# Global feedback threshold for phase turbulence on a ring electrode

## 1. Premises and conventions

I want the strength of a global feedback that returns a ring electrode from phase turbulence to uniform oscillation. My model ring has perimeter $\ell$, area $S$ and coordinate $y$. Its state is the double-layer potential $e(y,\tau)$ and a surface coverage $h(y,\tau)$:

$$C\,\partial_\tau e=\frac{U-e}{z}-j_F(e,h)+CD\,\partial_y^2e,\qquad \partial_\tau h=G(e,h).$$

Here $C$ is the capacitance per area, $z$ the series resistance times area, $j_F$ the faradaic current density, and $D$ the strength of the electrical coupling along the ring. Angle brackets denote the mean over the ring. The coupling term integrates to zero on a closed ring, so the total current is $I=S\langle U-e\rangle/z$.

The current passes through an external resistor $R_x$. A controller takes the oscillating part of its voltage drop, delays it by $\tau_d$, and subtracts it from the drive:

$$U(\tau)=U_0-R_x\,I'(\tau-\tau_d).$$

A prime marks the deviation from the steady state. The steady state therefore does not depend on $R_x$. At $\tau_d=0$ the coupling is that of a plain series resistor whose steady drop has been compensated.

My further premises are these:

- Without feedback, the uniform steady state has passed a supercritical Hopf bifurcation. The growth rate $\sigma>0$ is small compared with the angular frequency $\omega$, and $\sigma\tau_d$ is small.
- The feedback is weak, with $R_xS/z\ll1$.
- The phase of the oscillation has zero winding number around the ring, and its deviations from uniformity are small and smooth.

## 2. From the resistor to the amplitude equation

**The feedback term.** The deviation of the current is $I'=(S/z)(U'-\langle e'\rangle)$. To first order in $R_xS/z$ I may drop $U'$ on the right, which gives

$$U'(\tau)=\frac{R_xS}{z}\,\langle e'(\tau-\tau_d)\rangle .$$

The equation for $\partial_\tau e'$ thus gains the term $\dfrac{R_xS}{z^2C}\langle e'(\tau-\tau_d)\rangle$.

**Projection on the critical mode.** At onset the Jacobian of the uniform system has zero trace and determinant $\omega^2$:

$$J=\begin{pmatrix}a&b\\g&-a\end{pmatrix},\qquad -a^2-bg=\omega^2 .$$

I write the deviation as the critical eigenvector times $A(y,\tau)e^{i\omega\tau}$, plus the complex conjugate. The projector on this eigenvector is

$$P=\frac{J+i\omega}{2i\omega},$$

because it multiplies the eigenvector of $i\omega$ by one and that of $-i\omega$ by zero. A weak linear term that feeds $e'$ into the equation for $e'$ enters the amplitude equation with the factor

$$P_{11}=\frac12\left(1-\frac{ia}{\omega}\right)=\frac{1+ic_1}{2},\qquad c_1=-\frac a\omega .$$

Both the coupling along the ring and the feedback are of this type. Since $A$ changes little during $\tau_d$, the delay multiplies the feedback by $e^{-i\psi}$, with $\psi=\omega\tau_d$.

**Scaling.** The Hopf normal form supplies the cubic term $-\gamma(1+ic_2)|A|^2A$ with $\gamma>0$. A rotating frame removes the imaginary part of the linear coefficient. I then set

$$t=\sigma\tau,\qquad x=y\sqrt{2\sigma/D},\qquad W=A\sqrt{\gamma/\sigma}$$

and obtain

$$\partial_tW=W-(1+ic_2)|W|^2W+(1+ic_1)\partial_x^2W+\mu e^{i\chi}\langle W\rangle,\tag{1}$$

$$\mu e^{i\chi}=m(1+ic_1)e^{-i\psi},\qquad m=\frac{R_xS}{2C\sigma z^2}.\tag{2}$$

I take $\mu\ge0$, so the sign of the feedback sits in $\chi$.

## 3. The uniform oscillation

I insert $W_0=\rho e^{-i\Omega t}$ into (1). The real and imaginary parts give

$$\rho^2=1+\mu\cos\chi,\qquad \Omega=c_2+\mu(c_2\cos\chi-\sin\chi).\tag{3}$$

For a uniform disturbance $W=W_0(1+\eta)$ the mean of $\eta$ is $\eta$ itself. Linearising (1) and using (3), I find

$$\dot\eta=-(1+ic_2)\rho^2(\eta+\eta^*).$$

The real part of $\eta$ decays at the rate $2\rho^2$. What remains is a constant shift of phase, which is again a uniform oscillation. Any instability must therefore come from nonuniform disturbances.

## 4. Reduction to a phase equation

Let

$$\delta=-(1+c_1c_2)>0$$

be small. I write $W=Re^{i\theta}$ with $\theta=-\Omega t+\phi$ and use the orders

$$\partial_x\sim\delta^{1/2},\qquad \partial_t\sim\delta^2,\qquad \phi\sim\delta,\qquad \mu\sim\delta^2 .$$

I hold $\chi$ such that $\cos\chi+c_2\sin\chi$ is of order one. Every term of the phase equation will then be of order $\delta^3$.

**Feedback.** Let $\varphi=\phi-\langle\phi\rangle$. Dividing the feedback by the local phase factor gives, to order $\delta^3$,

$$\mu e^{i\chi}\langle e^{i\phi}\rangle e^{-i\phi}=\mu e^{i\chi}(1-i\varphi).$$

Its real part is $\mu(\cos\chi+\varphi\sin\chi)$ and its imaginary part is $\mu(\sin\chi-\varphi\cos\chi)$. Variations of $R$ change this term at order $\delta^4$.

**Amplitude.** Before the feedback is added, the real part of (1) reads

$$R_t=R-R^3+R_{xx}-R\phi_x^2-c_1(2R_x\phi_x+R\phi_{xx}).$$

I set $R=1+r$. The leading balance makes $r$ of order $\delta^2$, so $r_t$, $r^2$, $r\phi_{xx}$ and $r_x\phi_x$ are all of order $\delta^4$. What is left is

$$2r=\mu\cos\chi+\mu\varphi\sin\chi-c_1\phi_{xx}+r_{xx}-\phi_x^2 .$$

In $r_{xx}$ the leading form of $r$ suffices. Its constant part drops out on differentiation, and $r_{xx}=-\tfrac12c_1\phi_{xxxx}$. Hence

$$2r=\mu\cos\chi+\mu\varphi\sin\chi-c_1\phi_{xx}-\tfrac12c_1\phi_{xxxx}-\phi_x^2.\tag{4}$$

**Phase.** The imaginary part of (1), divided by $R$, becomes to order $\delta^3$

$$\phi_t-\Omega=-c_2(1+2r)+\phi_{xx}+c_1(r_{xx}-\phi_x^2)+\mu(\sin\chi-\varphi\cos\chi).$$

I insert (4). The constants cancel by (3), and the rest is

$$\phi_t=(1+c_1c_2)\phi_{xx}+\tfrac12(c_1c_2-c_1^2)\phi_{xxxx}+(c_2-c_1)\phi_x^2-\mu(\cos\chi+c_2\sin\chi)\varphi .$$

The fourth derivative is already of order $\delta^3$, so its coefficient may be evaluated at $c_1c_2=-1$. There

$$c_1c_2-c_1^2=-(1+c_1^2)=-c_1^2(1+c_2^2).$$

With the abbreviations

$$B=c_1^2(1+c_2^2),\qquad \alpha=\mu(\cos\chi+c_2\sin\chi),$$

I arrive at a Kuramoto–Sivashinsky equation with a global term:

$$\phi_t=-\delta\,\phi_{xx}-\frac B2\phi_{xxxx}+(c_2-c_1)\phi_x^2-\alpha\,(\phi-\langle\phi\rangle).\tag{5}$$

## 5. The threshold

**Linear growth.** A mode $e^{ikx}$ with $k\ne0$ has zero mean. By (5) its growth rate is

$$\lambda(k)=\delta k^2-\frac B2k^4-\alpha .\tag{6}$$

For $\alpha=0$ this is $-(1+c_1c_2)k^2-\tfrac12c_1^2(1+c_2^2)k^4$, which is positive for $0<k^2<2\delta/B$. Completing the square gives

$$\lambda(k)=\frac{\delta^2}{2B}-\alpha-\frac B2\left(k^2-\frac\delta B\right)^2.$$

The largest rate sits at $k_m^2=\delta/B$, and every mode decays if

$$\boxed{\;\mu(\cos\chi+c_2\sin\chi)>\frac{(1+c_1c_2)^2}{2c_1^2(1+c_2^2)}\;}\tag{7}$$

**Recovery from the turbulent state.** Linear decay alone would not tell me what happens to a phase profile that is already turbulent. I therefore follow the slope $v=\phi_x$ on a ring of scaled length $L$. Differentiating (5) gives

$$v_t=-\delta v_{xx}-\frac B2v_{xxxx}+2(c_2-c_1)vv_x-\alpha v .$$

I multiply by $v$ and integrate around the ring. The nonlinear term contributes the integral of $\tfrac23(c_2-c_1)(v^3)_x$, which vanishes by periodicity. Integrating the other terms by parts leaves

$$\frac12\frac{d}{dt}\int_0^Lv^2dx=\int_0^L\left(\delta v_x^2-\frac B2v_{xx}^2-\alpha v^2\right)dx .\tag{8}$$

In Fourier components the right side is a sum of $\lambda(k)|v_k|^2$ with positive weights. Each $\lambda(k)$ is at most $\delta^2/(2B)-\alpha$, so

$$\frac{d}{dt}\int_0^Lv^2dx\le-2\left(\alpha-\frac{\delta^2}{2B}\right)\int_0^Lv^2dx .$$

Under condition (7) the mean square slope decays exponentially from any smooth periodic solution of (5). Because $\varphi$ has zero mean, its mean square is bounded by $(L/2\pi)^2$ times that of $v$, and it decays too. By (4), $R$ then tends to a uniform value. Within the premises of (5), condition (7) restores uniform oscillation from the turbulent state as well as protecting it against small disturbances.

**Finite ring.** The ring admits $k_n=2\pi n/L$ with integer $n$. The uniform state is linearly stable when $\alpha$ exceeds the largest of the values $\delta k_n^2-\tfrac B2k_n^4$. That maximum does not exceed $\delta^2/(2B)$, so (7) is sufficient on every ring. As $L\to\infty$ the $k_n$ come arbitrarily close to $k_m$, and (7) becomes the stability limit itself.

## 6. Check on the unreduced amplitude equation

I test the threshold without using the phase equation. For a disturbance $W=W_0(1+\eta)$ with wavenumber $k\neq0$, the mean of $\eta$ vanishes. Let $\eta=\eta_r+i\eta_i$ and $q=k^2$. Equation (1) linearises to

$$\frac{d}{dt}\begin{pmatrix}\eta_r\\\eta_i\end{pmatrix}=
\begin{pmatrix}-\mu\cos\chi-2\rho^2-q&\mu\sin\chi+c_1q\\-\mu\sin\chi-2c_2\rho^2-c_1q&-\mu\cos\chi-q\end{pmatrix}
\begin{pmatrix}\eta_r\\\eta_i\end{pmatrix}.$$

Its determinant is

$$\Delta(q)=2\rho^2(\alpha-\delta q)+(\mu\cos\chi+q)^2+(\mu\sin\chi+c_1q)^2.\tag{9}$$

For small $\mu$ the trace is negative, so a mode decays when $\Delta(q)>0$. With $q\sim\delta$ and $\mu\sim\delta^2$, the terms of order $\delta^2$ are

$$\Delta(q)=2\alpha-2\delta q+(1+c_1^2)q^2 .$$

This is positive for every $q$ if $\alpha>\delta^2/[2(1+c_1^2)]$. Since $1+c_1^2$ and $B$ agree at $c_1c_2=-1$, this is condition (7) at leading order in $\delta$.

## 7. What the condition asks of the resistor

From (2), $\alpha$ is the real part of $\mu e^{i\chi}(1-ic_2)$, which gives

$$\alpha=m\,\Lambda,\qquad \Lambda=(1+c_1c_2)\cos\psi+(c_1-c_2)\sin\psi .\tag{10}$$

At $\psi=0$ this is $\alpha=-m\delta$, which is negative. A resistor without delay and with $\mu\sim\delta^2$ therefore does not satisfy (7). The reason is that feedback and spatial coupling then act on the same variable with the same phase.

With a suitable delay the term in $c_1-c_2$ takes over. If $c_1<0<c_2$, a lag of three quarters of a period, $\psi=3\pi/2$, gives $\Lambda=c_2-c_1>0$. Solving (7) for the resistor, I get for $\Lambda>0$ of order one

$$R_x>R_c=\frac{2C\sigma z^2}{S\,\Lambda}\,\frac{\delta^2}{2B}.\tag{11}$$

## 8. Numerical illustration: a model nickel ring

I apply (11) to a model of an oscillating nickel ring electrode. All its parameters are assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| perimeter $\ell$ | 12 cm |
| ring width | 0.1 mm |
| capacitance per area $C$ | 20 µF/cm² |
| series resistance times area $z$ | 1000 Ω cm² |
| coupling strength $D$ | 0.005 cm²/s |
| growth rate $\sigma$ | 0.5 s⁻¹ |
| frequency $\omega/2\pi$ | 10 s⁻¹ |
| $c_1$ | −1.5 |
| $c_2$ | 0.72 |

**Distance from onset.** These values give $\delta=$ 0.0800 and $B=$ 3.42. The right side of (7) is 9.37 × 10⁻⁴.

**Unstable waves.** The fastest-growing wavelength, $2\pi\sqrt{D/2\sigma}/k_m$, is 2.90 cm. Without feedback the modes $n=1$ to $n=$ 5 grow, and $n=4$ grows fastest.

**Delay.** Three quarters of a period is $\tau_d=$ 75.0 ms, and then $\Lambda=$ 2.22.

**Critical resistor.** The ring area is 0.120 cm², and (11) gives

$R_c=$ 0.0703 Ω.

The discrete modes of this ring lower the linear stability limit slightly, to 0.0700 Ω.

**A resistor above threshold.** I choose $R_x=$ 0.1 Ω. Then $\alpha=$ 0.00133, which exceeds the right side of (7) by a factor of 1.42. The weak-feedback parameter $R_xS/z$ is 1.20 × 10⁻⁵, and $\sigma\tau_d$ is 0.0375.

The critical resistance is lowest close to a delay of three quarters of a period and rises on both sides, so over the plotted range the chosen 0.1 Ω lies above threshold only in a window of delays around 75.0 ms. The curve is $R_c$ from (11) as a function of $\tau_d$, with all other parameters held at the values in the table.

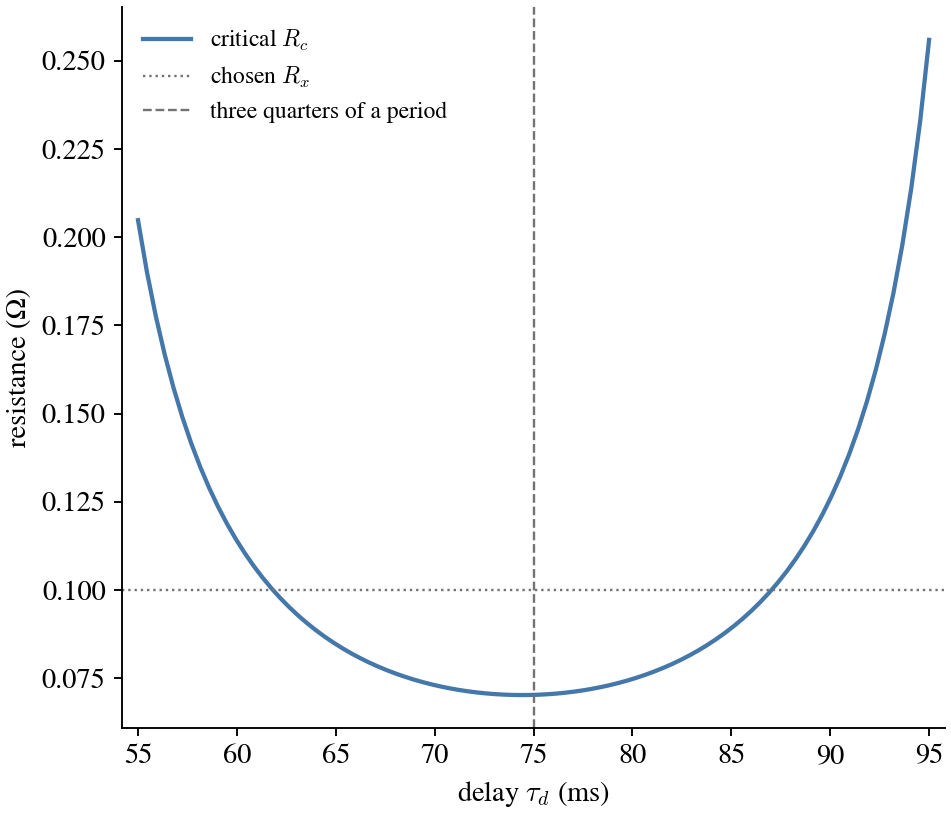

For the same resistor, the smallest value of the full determinant (9) over all $k^2$ is 6.95 × 10⁻⁴. It is positive and the trace is negative, so the unreduced amplitude equation also gives decay of every nonuniform mode. In this model a delayed drop across 0.1 Ω makes the uniform oscillation stable, and by the slope inequality the phase equation (5) returns to it from phase turbulence.